WHEN DOES A SATELLITE REACH ITS SUDDEN STRENGTH?
A guide to limits and scaling, with a model of Mn K-edge multi-electron excitation in MnO

1. The model

A photon removes a Mn 1s electron. As this electron leaves, the core-hole potential felt by the other electrons switches on and may excite one of them at a cost ΔE > 0. Let E be the kinetic energy of the outgoing electron in this satellite channel, so E = 0 is the satellite threshold.

Premises: the outgoing electron moves at constant speed v = √(2E/m), with m the free-electron mass. It crosses a length r in the time t₀ = r/v. The perturbation is V f(t), with f rising from 0 to 1, and its matrix element V between the initial and excited states satisfies |V| ≪ ΔE. Let μ be the excitation probability per core ionisation.

Write ω = ΔE/ħ. The first-order amplitude is −(i/ħ)V ∫ f(t′) exp(iωt′) dt′, taken up to time t.

Pause: this integral keeps oscillating after f has reached 1. What should be done about that?

Integrate by parts. The boundary term, −(V/ΔE) f(t) exp(iωt), is the static admixture present in the new ground state. Projecting on the excited eigenstate of the final Hamiltonian cancels it, which leaves

μ = μ∞ |F|², F = ∫ f′(t) exp(iωt) dt, μ∞ = |V|²/ΔE².

An instantaneous step has F = 1, so μ∞ is the sudden limit.

2. Two profiles

Error function: f = ½[1 + erf(t/(√2 t₀))]. Here f′ is a Gaussian of standard deviation t₀, so
μ/μ∞ = exp(−ω²t₀²).

Exponential: f = 1 − exp(−t/t₀) for t > 0, and zero before. Here F = 1/(1 − iωt₀), so
μ/μ∞ = 1/(1 + ω²t₀²).

3. Dimensional analysis

Predict: how many dimensionless groups can r, ΔE, E, m and ħ form?

Five quantities in three dimensions give two groups, such as ΔE/E and mr²ΔE/ħ². The model needs one combination of them:

y = (ωt₀)² = E_c/E, E_c = mr²ΔE²/(2ħ²).

The two laws become
error function: μ/μ∞ = exp(−E_c/E)
exponential: μ/μ∞ = E/(E + E_c).

Doubling either r or ΔE multiplies the energy scale E_c by four.

4. High and low energy

Predict: which profile approaches the sudden limit faster at leading order?

Neither. Expanding F in moments of f′ gives |F|² = 1 − ω²σ² + …, where σ² is the variance of f′. Both profiles have σ = t₀. For E ≫ E_c:
error function: 1 − E_c/E + E_c²/(2E²) − …
exponential: 1 − E_c/E + E_c²/E² − …

The profiles first differ at second order.

Now let E ≪ E_c. Which onset is linear?

The exponential one: μ/μ∞ = E/E_c − (E/E_c)² + …. Its f′ jumps by 1/t₀ at t = 0, which gives |F| ≈ 1/(ωt₀) at large ωt₀. The error-function onset, exp(−E_c/E), vanishes faster than any power of E.

5. Varying r or ΔE at fixed E

Define r_c = ħv/ΔE and Δ_c = ħv/r. Then y = (r/r_c)² = (ΔE/Δ_c)².

Small r: both ratios are 1 − (r/r_c)² + ….
Large r: the exponential profile gives (r_c/r)² − (r_c/r)⁴ + …; the error function gives exp(−r²/r_c²).

For ΔE, replace r/r_c by ΔE/Δ_c. The small-ΔE limit must keep |V| ≪ ΔE. At fixed V, μ∞ also varies, so for large ΔE the exponential profile gives μ ≈ |V|²Δ_c²/ΔE⁴.

6. Where are the crossovers?

Try setting each ratio to one half before reading on.

Half strength: E = E_c/ln 2 (error function); E = E_c (exponential).
Nine-tenths strength: E = E_c/ln(10/9); E = 9E_c.
Steepest rise in E: E = E_c/2; E = 0.

7. Numbers for the Mn K-edge model

Take an assumed excitation energy ΔE = 60 eV and an assumed length r = 1 Å. Then E_c = 236 eV.

Ratios μ/μ∞ (error function; exponential):
E = 50 eV: 0.00888; 0.175
E = 250 eV: 0.389; 0.514
E = 2500 eV: 0.910; 0.914

At E = 250 eV, t₀ = 1.07 × 10⁻¹⁷ s, r_c = 1.03 Å and Δ_c = 61.7 eV.

Half strength falls at E = 341 eV or 236 eV respectively. Measured from the main K threshold, add ΔE: 401 eV or 296 eV. Nine-tenths strength needs E = 2240 eV or 2130 eV.

μ/μ∞ is plotted here against E, on a logarithmic energy axis, for both switching profiles with ΔE = 60 eV and r = 1 Å held fixed. The exponential profile gives the earlier, more gradual onset, while the error function stays near zero for longer and then rises more steeply. It reaches half strength at a higher energy, yet the two curves draw together as they approach the sudden limit.

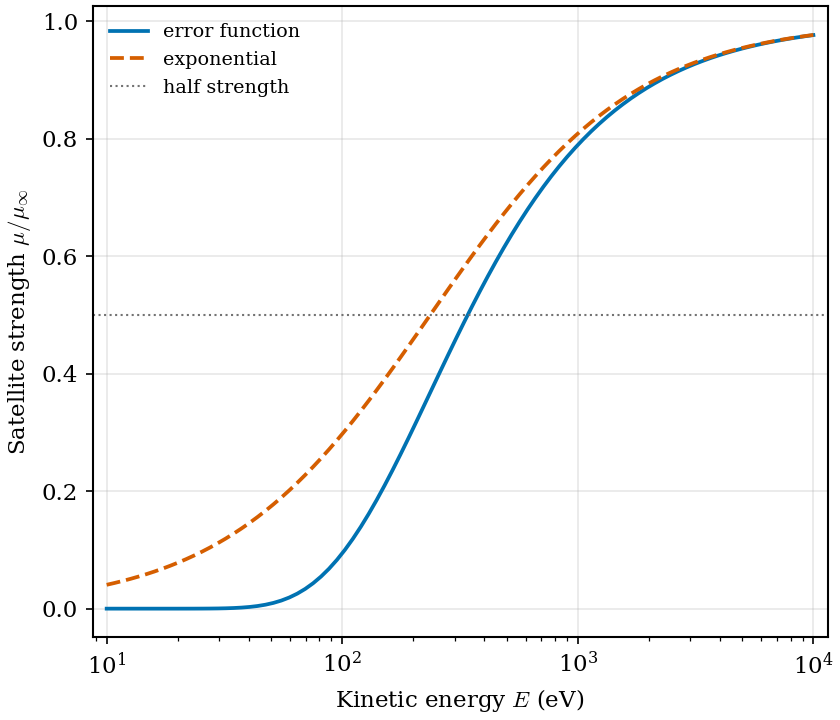

Last prediction: what if the same switching drives a weakly coupled lattice mode, initially in its ground state?

The room-temperature LO wavenumber of MnO is 556 cm⁻¹ (compiled value, T. Rudolf 2008), a quantum of 68.9 meV. Putting this quantum in place of ΔE, with the same r, lowers E_c to 3.12 × 10⁻⁴ eV. At E = 250 eV the leading shortfall from the sudden limit is then 1.25 × 10⁻⁶ for either profile: in this model the mode is excited suddenly, while the electronic satellite is still in its crossover.